# Fourth-power rate and third-power saturation of thermal donors

The Kaiser–Frisch–Reiss chain builds oxygen clusters in silicon by adding one interstitial oxygen atom at a time:

$$\mathrm{O_1}+\mathrm{O_1}\rightleftharpoons \mathrm{O_2},\qquad \mathrm{O_2}+\mathrm{O_1}\rightleftharpoons \mathrm{O_3},\qquad \mathrm{O_3}+\mathrm{O_1}\rightarrow \mathrm{O_4},\qquad \mathrm{O_4}+\mathrm{O_1}\rightarrow \mathrm{O_5}.$$

The goal is to find how the initial donor formation rate and the donor plateau depend on the interstitial oxygen concentration.

## Premises and notation

Write $a=[\mathrm{O_i}]=[\mathrm{O_1}]$ and $n_m=[\mathrm{O}_m]$ for $m\ge 2$. The coefficient $f_m$ describes capture that forms $\mathrm{O}_m$, and $g_m$ describes its dissociation. Dimers form at the rate $f_2a^2$ per volume, so $f_2$ already contains the factor for identical partners. The equilibrium constants are $K_2=f_2/g_2$ and $K_3=f_3/g_3$.

The derivation uses these premises:

1. The temperature is fixed, so all coefficients are constant. Clusters grow by capturing single oxygen atoms.
2. The concentration $a$ stays nearly constant during the anneal.
3. $\mathrm{O_2}$ and $\mathrm{O_3}$ reach quasi-equilibrium with $\mathrm{O_1}$ in a time short compared with the donor saturation time.
4. $\mathrm{O_4}$ is the donor. It does not dissociate, and it disappears by capturing another oxygen atom.
5. $\mathrm{O_5}$ is electrically inactive and is the end of the chain.
6. There are no donors at the start. The donor concentration $n_4$ counts complexes, not released electrons.

## Step 1: Find the trimer concentration

**Pause and predict.** A trimer contains three oxygen atoms. Which power of $a$ should its quasi-equilibrium concentration follow?

Count every gain and loss of the two small clusters:

$$\frac{dn_2}{dt}=f_2a^2-g_2n_2-f_3an_2+g_3n_3,$$

$$\frac{dn_3}{dt}=f_3an_2-g_3n_3-f_4an_3.$$

At constant $a$ these equations are linear. The matrix of loss coefficients has positive trace and positive determinant, so both transients decay. Afterwards the derivatives vanish.

The second equation then gives

$$n_2=\frac{g_3+f_4a}{f_3a}\,n_3.$$

Adding the two stationary equations cancels the exchange between dimers and trimers:

$$f_2a^2=g_2n_2+f_4an_3.$$

Insert $n_2$ and solve for $n_3$:

$$n_3=\frac{f_2f_3a^3}{g_2g_3+g_2f_4a+f_3f_4a^2}
=\frac{K_2K_3a^3}{1+\varepsilon+\delta},$$

$$\varepsilon=\frac{f_4a}{g_3},\qquad \delta=\frac{f_3f_4a^2}{g_2g_3}.$$

Quasi-equilibrium means $\varepsilon\ll1$ and $\delta\ll1$: the drain toward donors barely disturbs the balance of the small clusters. To leading order,

$$n_2=K_2a^2,\qquad n_3=K_2K_3a^3.$$

**Check your prediction.** The trimer concentration follows the third power.

## Step 2: Form the first donors

**Pause and predict.** A trimer must capture one more oxygen atom to become a donor. What happens to the exponent?

The formation rate per volume is the capture rate of oxygen by trimers:

$$J=f_4an_3=f_4K_2K_3a^4.$$

Donor loss is proportional to $n_4$. It vanishes when $n_4=0$, so

$$\boxed{\left.\frac{dn_4}{dt}\right|_{\text{initial}}=f_4K_2K_3\,[\mathrm{O_i}]^4.}$$

Here "initial" means after the small-cluster transient but well before donor saturation. Three powers come from the trimer population, and the fourth comes from the final capture.

## Step 3: Follow the donors to saturation

**Pause and predict.** Each donor is lost by capturing an oxygen atom. Will the plateau keep the fourth power?

The donor balance is

$$\frac{dn_4}{dt}=J-f_5an_4.$$

Multiply by $e^{f_5at}$. The left side and the loss term combine into one derivative:

$$\frac{d}{dt}\left(n_4e^{f_5at}\right)=Je^{f_5at}.$$

By premise 3 the short transient is left out, and $J$ is constant from the start. Integrate from zero to $t$ with $n_4(0)=0$:

$$n_4(t)=\frac{J}{f_5a}\left(1-e^{-f_5at}\right)
=n_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{f_5a}.$$

The concentration rises monotonically toward its upper limit:

$$\boxed{n_\infty=\frac{J}{f_5a}=\frac{f_4}{f_5}K_2K_3\,[\mathrm{O_i}]^3.}$$

**Check your prediction.** One power cancels because oxygen drives both formation and loss. Doubling $a$ multiplies the initial rate by $2^4$, the plateau by $2^3$, and the saturation time by $1/2$.

## Step 4: See why donor dissociation matters

**Pause and predict.** Suppose $\mathrm{O_4}$ could also dissociate with coefficient $g_4$. Would the plateau still follow the third power?

Keep the trimers in quasi-equilibrium. The loss coefficient becomes $f_5a+g_4$, and the plateau becomes

$$n_\infty^{*}=\frac{f_4K_2K_3a^4}{f_5a+g_4}.$$

Its local exponent is

$$\frac{d\ln n_\infty^{*}}{d\ln a}=4-\frac{f_5a}{f_5a+g_4}=3+\frac{g_4}{f_5a+g_4}.$$

The exponent tends to 3 when capture dominates the loss and to 4 when dissociation dominates. Premise 4 therefore selects the third-power law.

## Step 5: Check the oxygen budget

**Pause and predict.** Donors saturate, but does oxygen consumption stop?

It does not. Donors continue to form and to turn into $\mathrm{O_5}$. Integrating $dn_5/dt=f_5an_4$ from $n_5(0)=0$ gives

$$n_5(t)=n_\infty\left(\frac{t}{\tau}-1+e^{-t/\tau}\right).$$

The oxygen stored in the two largest clusters is

$$4n_4+5n_5=n_\infty\left[\frac{5t}{\tau}-\left(1-e^{-t/\tau}\right)\right].$$

The small clusters hold another $2n_2+3n_3$. Constant $a$ is consistent over a chosen anneal if the sum of these two amounts is small compared with $a$.

## Numerical illustration: float-zone silicon

Consider a model of float-zone silicon with $[\mathrm{O_i}]=$ 10¹⁶ $\mathrm{cm^{-3}}$ at 450 °C. At this temperature, assume one capture coefficient $f_2=f_3=f_4=f_5=k=$ 5 × 10⁻²⁴ $\mathrm{cm^3\,s^{-1}}$ and one equilibrium constant $K_2=K_3=K=$ 10⁻¹⁹ $\mathrm{cm^3}$. The resulting values belong to this model.

**Pause and predict.** With equal capture coefficients, which concentration must the donor plateau equal?

Since $f_4/f_5=1$, it equals the trimer concentration:

$$n_\infty=K^2a^3.$$

| Quantity | Formula | Value |
|---|---|---|
| Initial donor formation rate | $kK^2a^4$ | 500 $\mathrm{cm^{-3}\,s^{-1}}$ |
| Donor plateau | $K^2a^3$ | 1.00 × 10¹⁰ $\mathrm{cm^{-3}}$ |
| Saturation time constant | $1/(ka)$ | 2.00 × 10⁷ s |

Now check the premises. Both dissociation coefficients equal $g=k/K$, so $\varepsilon=Ka=$ 0.00100 and $\delta=(Ka)^2=$ 1.00 × 10⁻⁶. The loss matrix of the small clusters has equal diagonal entries $g+ka$, and its off-diagonal entries have the product $gka$. Its eigenvalues are therefore $g+ka\pm\sqrt{gka}$. The slower transient has the time constant

$$\tau_{\mathrm{small}}=\frac{1}{g+ka-\sqrt{gka}},$$

which is 2.06 × 10⁴ s, less than one hundredth of $\tau$.

After a time $3\tau$, or 6.00 × 10⁷ s, the derived law gives $n_4=$ 9.502 × 10⁹ $\mathrm{cm^{-3}}$. Solving the coupled equations for $n_2$, $n_3$ and $n_4$ at constant $a$, with all clusters initially absent, gives 9.492 × 10⁹ $\mathrm{cm^{-3}}$. By then all clusters together hold an amount of oxygen equal to 0.202 % of $a$, which supports the constant-$a$ premise over this anneal.

The donor concentration follows the fourth-power line at low $[\mathrm{O_i}]$ and bends over to the third-power plateau at high $[\mathrm{O_i}]$. The two limiting lines cross where $t=\tau$, at $[\mathrm{O_i}]=$ 10¹⁶ $\mathrm{cm^{-3}}$. The curves show the derived law and its two limits for crystals of different oxygen content, all at the same anneal time $t=$ 2.00 × 10⁷ s, with $k=$ 5 × 10⁻²⁴ $\mathrm{cm^3\,s^{-1}}$ and $K=$ 10⁻¹⁹ $\mathrm{cm^3}$ held fixed.

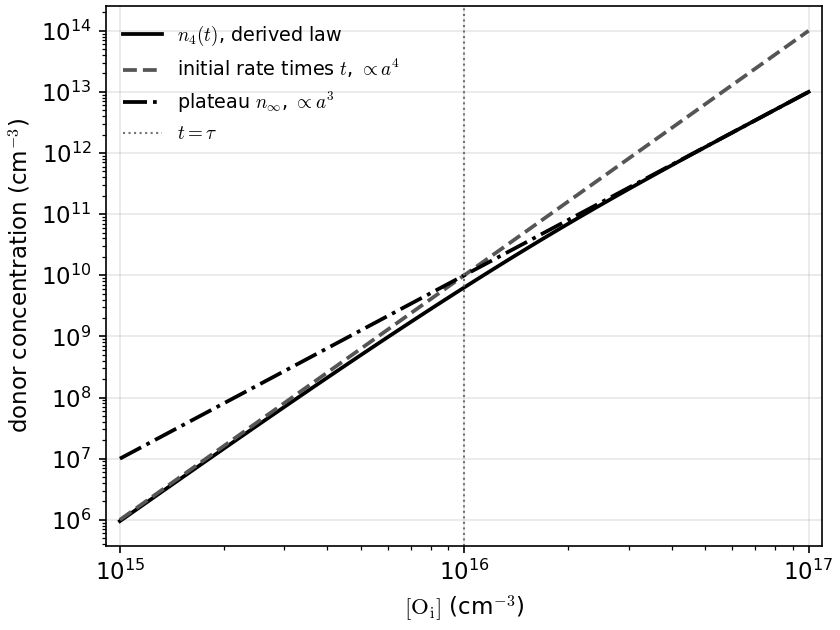

The model crystal thus starts forming donors at 500 $\mathrm{cm^{-3}\,s^{-1}}$ and approaches a donor concentration of 1.00 × 10¹⁰ $\mathrm{cm^{-3}}$.